# How a slow-decay region shrinks with depth

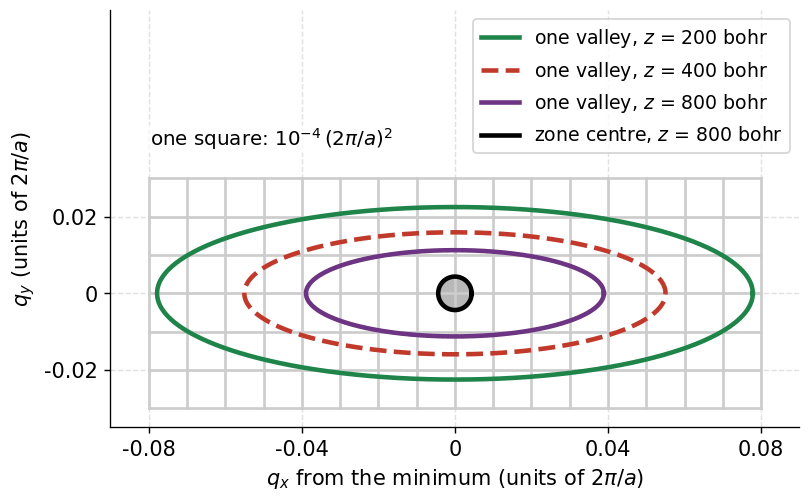

We're inside silicon, below an ordered (001) contact with a metal. At midgap energy, electron waves from the metal only decay here. How fast depends on their wavevector along the interface, and a tight-binding calculation finds four side valleys where decay is locally slowest. This is one of them, with $q$ measured from its minimum.

Each ellipse marks where the density, started equal for all wavevectors, has dropped to $1/e$ of its value at the valley's minimum. Follow the horizontal axis from the green tip to the purple tip. The depth $z$ has grown fourfold; compare the two distances from the centre. Now do the same vertically. You find the same factor.

The reason is the smooth minimum. Near it, the decay rate rises as $q^2$, so the extra loss depends on $zq^2$. Hold that product fixed and every width goes as $1/\sqrt z$. Two widths make an area, so the area goes as $1/z$.

Let's put the area to work. Count the squares inside purple, piecing together the cut ones. The black disc stands for the zone centre at the same depth. Only its area is calculated, 0.6 of a square; the round shape is a drawing choice. Multiply your count by four, for the four valleys, and divide by 0.6. That is the valleys' advantage in area. The centre decays slightly more slowly, which by 800 bohr earns it back a factor of 14. Divide by that too: the valleys still carry six or seven times as much density.

Now a new case: a flat sheet contacted along a straight edge. Only one wavevector component runs along the contact, so the slow region is an interval, not an area. Go four times deeper, again near a smooth minimum. Beyond the usual exponential, the sheet loses a factor of two, where our silicon valley loses four. To carry the rule elsewhere, count the transverse directions: each contributes one factor of $1/\sqrt z$.